# Carrier density after a quench with frozen ionic defects

An oxide annealed in oxygen exchanges atoms with the gas and adjusts its oxygen-vacancy density. After a rapid quench the vacancies stay as they are, while electrons and holes still redistribute among bands and defect levels. The carrier density at the measuring temperature then follows from one number fixed during the anneal: the difference between the acceptor density and the charge density of the vacancies. Its sign decides whether the cooled crystal holds free electrons or holes bound to acceptors.

## Premises and conventions

The model crystal is BaTiO₃ with Mn on Ti sites. Superscripts $'$, $\bullet$ and $\times$ denote one negative, one positive and zero effective charge relative to the perfect lattice. All densities are numbers per volume, and the crystal volume is held fixed.

1. The acceptor has total density $A$ and a single level at energy $E_A$ above the valence-band edge $E_v$. It is either ionised, $\mathrm{Mn_{Ti}'}$, with density $A^-$, or neutral, $\mathrm{Mn_{Ti}^{\times}}$, with density $A^0$. A neutral acceptor is an ionised one that has bound a hole. This one-level acceptor is an assumption of the model.
2. Oxygen vacancies have density $v=[V_\mathrm{O}]$. Their donor levels are taken as so shallow that every vacancy is doubly ionised, $V_\mathrm{O}^{\bullet\bullet}$, at all temperatures considered.
3. No other charged defects are present, defects do not associate, and the crystal is uniform and neutral.
4. Electrons (density $n$) and holes (density $p$) are non-degenerate and in mutual equilibrium at every temperature $T$. The gap $E_g$ and the level $E_A$ do not depend on temperature.
5. At the annealing temperature $T_a$ the vacancies are in equilibrium with the gas. During and after the quench $A$ and $v$ keep their values, with $0<2v$.

The subscript $a$ marks quantities at $T_a$. The oxygen pressure during the anneal is written as the pure number $P=p_{\mathrm{O_2}}/(1\ \text{bar})$, and the gas is ideal.

## The equilibrium relations

**Bands.** With Fermi level $\mu$ and effective densities of states $N_c$ and $N_v$,

$$
p=N_v e^{-(\mu-E_v)/kT},\qquad n=N_c e^{-(E_v+E_g-\mu)/kT}.
$$

Multiplication removes $\mu$:

$$
np=n_i^2,\qquad n_i^2=N_cN_v e^{-E_g/kT}.
$$

For parabolic bands, $N_{v}=2(2\pi m_{v}kT/h^2)^{3/2}$ with effective mass $m_v$, and $N_c$ has the same form with $m_c$.

**Acceptor.** The ionised state contains one electron more than the neutral state. The grand-canonical weights therefore give

$$
\frac{A^0}{A^-}=g\,e^{(E_v+E_A-\mu)/kT},
$$

where $g$ is the degeneracy of the neutral state divided by that of the ionised state. Substituting $e^{(E_v-\mu)/kT}=p/N_v$ yields the mass-action law

$$
\frac{pA^-}{A^0}=K(T),\qquad K(T)=\frac{N_v}{g}\,e^{-E_A/kT}.
$$

Together with $A^-+A^0=A$ this becomes

$$
A^-=\frac{AK}{K+p},\qquad A^0=\frac{Ap}{K+p}.
$$

**Oxygen exchange.** During the anneal, oxygen fills vacancies and creates holes:

$$
\tfrac12\mathrm{O_2}+V_\mathrm{O}^{\bullet\bullet}\rightleftharpoons \mathrm{O_O^{\times}}+2h^{\bullet}.
$$

For dilute vacancies and non-degenerate holes each chemical potential contains $kT$ times the logarithm of the density. For the gas, half a molecule contributes $\tfrac12kT\ln P$. With unit activity of occupied oxygen sites, equality of the chemical potentials on both sides gives

$$
\frac{p_a^2}{v\,P^{1/2}}=K_{\mathrm{ox}}(T_a),\qquad p_a=\sqrt{K_{\mathrm{ox}}v}\;P^{1/4}.
$$

This last relation applies at $T_a$. After the quench it is replaced by the condition that $v$ is constant.

## The conserved difference

Neutrality reads

$$
p+2v=n+A^- .
$$

Insert $A^-=A-A^0$ and collect the frozen quantities on one side:

$$
\boxed{\;\Delta\equiv A-2v=p+A^0-n\;}
$$

The left side contains $A$ and $v$, which the quench preserves. Hence $\Delta$ is conserved, although $p$, $A^0$ and $n$ each change with temperature. It counts all holes, free and bound, minus the free electrons.

With the equilibrium relations, the condition at any temperature is an equation for $p$ alone:

$$
F(p)\equiv p-\frac{n_i^2}{p}+\frac{Ap}{K+p}=\Delta .
$$

Its derivative is

$$
F'(p)=1+\frac{n_i^2}{p^2}+\frac{AK}{(K+p)^2}>0 .
$$

Since $F$ rises from $-\infty$ at $p\to0^+$ to $+\infty$ at $p\to\infty$, there is one solution for each $\Delta$. The two signs of $\Delta$ are now treated separately.

## Reduced side: $\Delta<0$

Here the vacancies carry more positive charge than the acceptors can compensate. The conservation law gives

$$
n=|\Delta|+p+A^0\ge|\Delta| .
$$

The surplus over $|\Delta|$ can be bounded. From $n\ge|\Delta|$ follows $p=n_i^2/n\le n_i^2/|\Delta|$, and $A^0=Ap/(K+p)\le Ap/K$. Thus

$$
|\Delta|\le n\le |\Delta|+\frac{n_i^2}{|\Delta|}\left(1+\frac{A}{K}\right).
$$

The factor $n_i^2$ vanishes on cooling. So does

$$
\frac{n_i^2}{K}=gN_c\,e^{-(E_g-E_A)/kT},
$$

because $E_A<E_g$. The frozen electron density is therefore

$$
\boxed{\;n\simeq-\Delta=2v-A\;}
$$

whenever the surplus bound is small compared with $|\Delta|$. It has no activation energy: the donors are shallow by premise, and the acceptors are already filled with electrons.

## Oxidised side: $\Delta>0$

Now the acceptors outnumber the electrons that the vacancies supply. On cooling, the remaining holes settle on acceptors. To see how many stay free, write $\varepsilon=p-n$. The conservation law and the total acceptor density give

$$
A^0=\Delta-\varepsilon,\qquad A^-=A-\Delta+\varepsilon .
$$

Insert both into $p=KA^0/A^-$:

$$
p=p_0\,\frac{1-\varepsilon/\Delta}{1+\varepsilon/(A-\Delta)},\qquad
p_0\equiv K\,\frac{\Delta}{A-\Delta}.
$$

No approximation has been made in this step. The density $p_0$ is what remains when $\varepsilon$ is dropped, that is, when $A^0=\Delta$ and $A^-=A-\Delta=2v$.

**Error bound.** Suppose $n_i\le p_0$. This inequality is equivalent to $n_i(A-\Delta)\le K\Delta$, and hence to

$$
F(n_i)=\frac{An_i}{K+n_i}\le\Delta .
$$

Because $F$ increases, the solution satisfies $p\ge n_i$, so $p\ge n$ and $\varepsilon\ge0$. The formula for $p$ then shows $p\le p_0$, and consequently $0\le\varepsilon\le p_0$.

For non-negative $x$ and $y$,

$$
(1-x-y)(1+y)=1-x-xy-y^2\le1-x ,
$$

so $(1-x)/(1+y)\ge1-x-y$. With $x=\varepsilon/\Delta$, $y=\varepsilon/(A-\Delta)$ and $\varepsilon\le p_0$,

$$
1-\frac{KA}{(A-\Delta)^2}\le\frac{p}{p_0}\le1 ,
$$

where the two terms were added as

$$
\frac{p_0}{\Delta}+\frac{p_0}{A-\Delta}
=\frac{K}{A-\Delta}+\frac{K\Delta}{(A-\Delta)^2}
=\frac{KA}{(A-\Delta)^2}.
$$

The bound tightens on cooling because $K$ falls. The supposition $n_i\le p_0$ also survives cooling if $E_A<E_g/2$, since

$$
\frac{n_i}{p_0}=g\,\frac{A-\Delta}{\Delta}\sqrt{\frac{N_c}{N_v}}\;e^{-(E_g/2-E_A)/kT}
$$

and $N_c/N_v$ is independent of temperature. The frozen hole density is thus

$$
\boxed{\;p\simeq\frac{\Delta}{A-\Delta}\,\frac{N_v(T)}{g}\,e^{-E_A/kT}\;}
$$

for $n_i\le p_0$ and $KA\ll(A-\Delta)^2$.

**Activation energy.** The ratio $\Delta/(A-\Delta)$ is frozen. With $\beta=1/kT$ and $N_v\propto\beta^{-3/2}$,

$$
-\frac{d\ln p_0}{d\beta}=E_A+\frac32kT,\qquad
-\frac{d\ln(p_0/T^{3/2})}{d\beta}=E_A .
$$

The activation energy is $E_A$ once the $T^{3/2}$ of the density of states has been divided out. It is the full $E_A$, not half of it, because the ionised acceptors $A^-\simeq2v$ form a reservoir whose density is fixed by the vacancies.

## How the anneal sets $\Delta$

At $T_a$ the conservation law and the exchange equilibrium hold together. Since $v=(A-\Delta)/2$,

$$
\Delta=p_a+\frac{Ap_a}{K_a+p_a}-\frac{n_{i,a}^2}{p_a},\qquad
p_a=\sqrt{\frac{K_{\mathrm{ox}}(A-\Delta)}{2}}\;P^{1/4}.
$$

**Near full compensation.** Let $|\Delta|\ll A$ and $p_a\ll K_a$. To leading order $p_a=BP^{1/4}$ with $B=\sqrt{K_{\mathrm{ox}}A/2}$, and $A^0_a=Ap_a/K_a$. Hence

$$
\Delta\simeq\left(1+\frac{A}{K_a}\right)BP^{1/4}-\frac{n_{i,a}^2}{B}P^{-1/4}.
$$

The two terms balance at the pressure

$$
P^*=\left[\frac{n_{i,a}^2}{B^2(1+A/K_a)}\right]^2 ,
$$

and the sum can be written as

$$
\Delta\simeq2n_{i,a}\sqrt{1+\frac{A}{K_a}}\;\sinh\!\left(\frac14\ln\frac{P}{P^*}\right).
$$

For $P\gg P^*$, within the same premises, the first term dominates and $\Delta\propto P^{1/4}$. The prefactor $\Delta/(A-\Delta)\simeq\Delta/A$ of the frozen hole density then also scales as $P^{1/4}$. For $P\ll P^*$ the second term dominates, and the frozen electron density $-\Delta$ scales as $P^{-1/4}$.

**Larger hole content.** The restriction $\Delta\ll A$ can be lifted on the oxidised side if $|p_a-n_a|$ is small compared with both $A_a^0$ and $A_a^-$. Since $\Delta=A_a^0+(p_a-n_a)$ and $A-\Delta=A_a^--(p_a-n_a)$, then $\Delta\simeq A_a^0$ and $A-\Delta\simeq A_a^-$. The prefactor $\rho\equiv\Delta/(A-\Delta)$ becomes

$$
\rho\simeq\frac{A_a^0}{A_a^-}=\frac{p_a}{K_a}.
$$

From $A-\Delta=A/(1+\rho)$ follows $p_a=BP^{1/4}/\sqrt{1+\rho}$, and therefore

$$
\rho\sqrt{1+\rho}=\frac{B}{K_a}P^{1/4}.
$$

Taking logarithms and differentiating gives the local pressure exponent

$$
\frac{d\ln\rho}{d\ln P}=\frac{1+\rho}{4+6\rho}.
$$

It is close to $1/4$ for $\rho\ll1$ and decreases towards $1/6$ as $\rho$ grows, as long as $|p_a-n_a|$ stays small compared with both $A_a^0$ and $A_a^-$. The quarter-power law thus belongs to the range in which few acceptors hold a hole. The decrease arises because strong oxidation removes the vacancies that the exchange reaction consumes.

The same relation compares the hole densities before and after the quench. Since $p_0=K(T)\rho$,

$$
p(T)\simeq p_a\,\frac{K(T)}{K(T_a)} .
$$

## Illustration: Mn-doped BaTiO₃ capacitor ceramic

The tetragonal cell has $a=$ 3.994 Å and $c=$ 4.034 Å at 300 K (compiled values, listed by Wikipedia) and contains one Ti site. Let Mn occupy 0.1 percent of these sites. Then

$$
A=\frac{x}{a^2c},
$$

which is 1.55 × 10¹⁹ cm$^{-3}$.

The remaining parameters are assumed for the model: $E_g=$ 3.0 eV, $E_A=$ 0.8 eV, $g=$ 4, effective masses of 2 free-electron masses for both bands, and $K_{\mathrm{ox}}=$ 5 × 10¹¹ cm$^{-3}$ at the annealing temperature. The carrier densities below are therefore results of the model.

One sample is annealed at $T_a=$ 1200 K under $P=$ 0.2, another at the same temperature under $P=$ 10⁻¹². Both are quenched to 400 K.

**Anneal.** At $T_a$ the constants are $K_a=$ 6.20 × 10¹⁶ cm$^{-3}$ and $n_{i,a}=$ 2.85 × 10¹⁴ cm$^{-3}$. The balance pressure is $P^*=$ 6.88 × 10⁻⁹, which lies between the two annealing pressures. Solving the full annealing equations numerically gives the following values.

| Quantity | Oxidised sample | Reduced sample |
|---|---:|---:|
| $P$ | 0.2 | 10⁻¹² |
| $2v$ (cm$^{-3}$) | 1.5218 × 10¹⁹ | 1.5580 × 10¹⁹ |
| $\Delta$ (cm$^{-3}$) | 3.22 × 10¹⁷ | −4.06 × 10¹⁶ |

In the oxidised sample the free holes at $T_a$ have density $p_a=$ 1.30 × 10¹⁵ cm$^{-3}$, a fraction 0.00406 of $\Delta$. Most of $\Delta$ is already bound to acceptors during the anneal.

The plot below shows $\Delta$ against the annealing pressure $P$ at fixed $T_a=$ 1200 K and a Mn content of 0.1 percent, from the full annealing equations and from the sinh approximation. Both curves change sign at $P^*$, which separates anneals that leave free electrons after the quench from those that leave holes bound to acceptors. Towards the highest pressures the approximation rises slightly above the full solution.

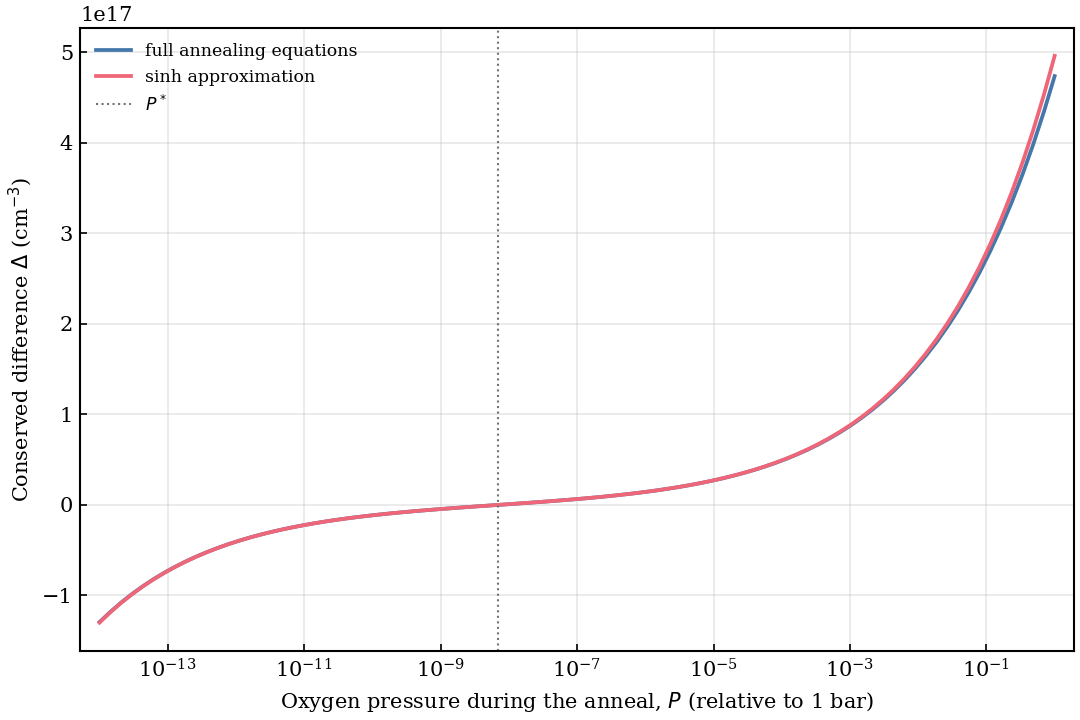

**Oxidised sample after the quench.** At 400 K, $K=$ 2.27 × 10⁹ cm$^{-3}$ and $\Delta/(A-\Delta)=$ 0.0211. The product is

$$
p\simeq K\,\frac{\Delta}{A-\Delta},
$$

or 4.81 × 10⁷ cm$^{-3}$. Here $n_i=$ 13.8 cm$^{-3}$ is smaller than $p_0$, so the error bound applies. It limits the relative error of the freeze-out formula to 1.5 × 10⁻¹⁰. The local pressure exponent of the prefactor is 0.247, close to $1/4$.

**Reduced sample after the quench.** The electron density is $n\simeq-\Delta$, or 4.06 × 10¹⁶ cm$^{-3}$. It exceeds the hole density of the oxidised sample by a factor of 8.45 × 10⁸, although the vacancy densities of the two samples differ by only 2.4 percent. The small difference in $v$ changes the sign of $\Delta$: the reduced crystal keeps its surplus electrons in the conduction band, whereas the oxidised crystal binds nearly all its surplus holes to the acceptors.